**Problem.** An electron is shared by two identical model traps, zero-range wells a distance $a$ apart. Its wavefunction falls off from each well as $e^{-\kappa' r}/r$, and its energy is $E=-2\kappa'^2$ in Ry, with $\kappa'$ in 1/bohr (effective mass half the free mass). One trap alone has $\kappa'=\kappa$. For two,

$$\kappa'=\kappa\pm\frac{e^{-\kappa' a}}{a},$$

with plus for equal signs of the wavefunction at the wells and minus for opposite signs. A shortcut puts $\kappa$ into the exponential and stops after one step.

1. How good is the shortcut at 5 bohr?
2. How close can the traps come before the opposite-sign state is no longer bound?

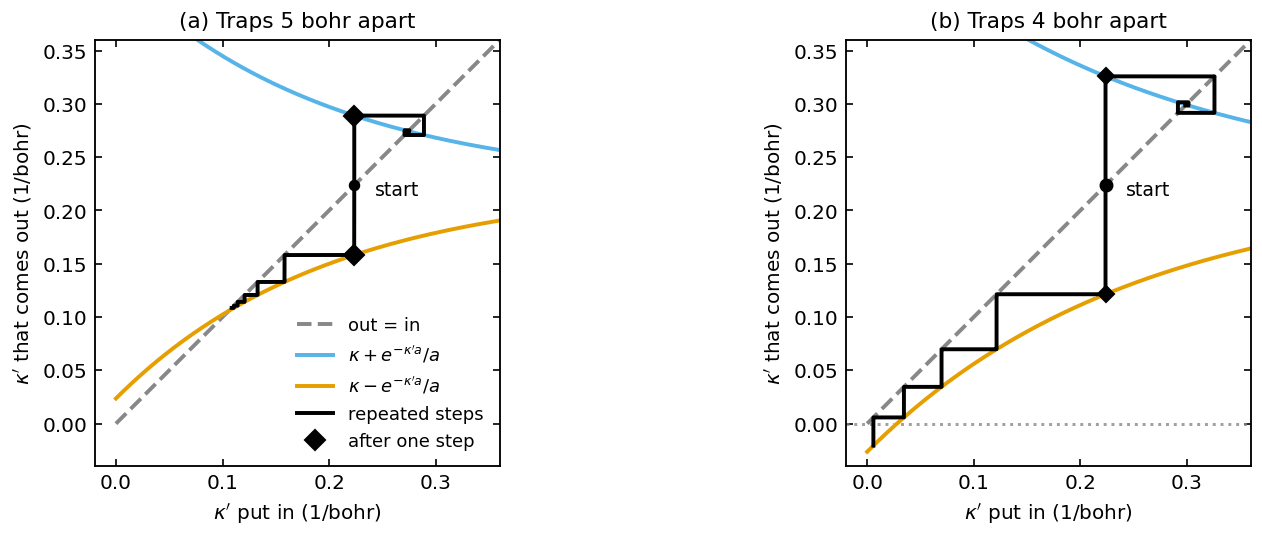

**Solution 1.** The shortcut's answers are the diamonds in panel (a). The true solutions lie where the coloured curves cross the dashed line, since there the output equals the input. Read the four heights and convert each to an energy:

| | plus (Ry) | minus (Ry) | splitting (Ry) |
|---|---:|---:|---:|
| diamonds | −0.17 | −0.05 | 0.12 |
| crossings | −0.15 | −0.02 | 0.13 |

The shortcut more than doubles the binding energy of the minus state, yet the splitting is only slightly too small. Both diamonds lie above their crossings, so both levels come out too deep, and much of the error cancels in the difference.

**Solution 2.** Follow the lower staircase in panel (b): it finds no crossing to settle on. The reason is at the left edge. The orange curve starts at height $\kappa-1/a$, and its slope, $e^{-\kappa' a}$, is 1 there and smaller further right. The dashed line has slope 1 throughout, so a curve that starts below it never catches up. A bound minus state therefore needs

$$\kappa-\frac1a>0,\qquad\text{or}\qquad a>\frac1\kappa.$$

The start dot marks $\kappa$; its reciprocal is about 4.5 bohr, between the spacings of the two panels.

At 4 bohr the shortcut still returns a respectable diamond on the orange curve, for a bound state that does not exist.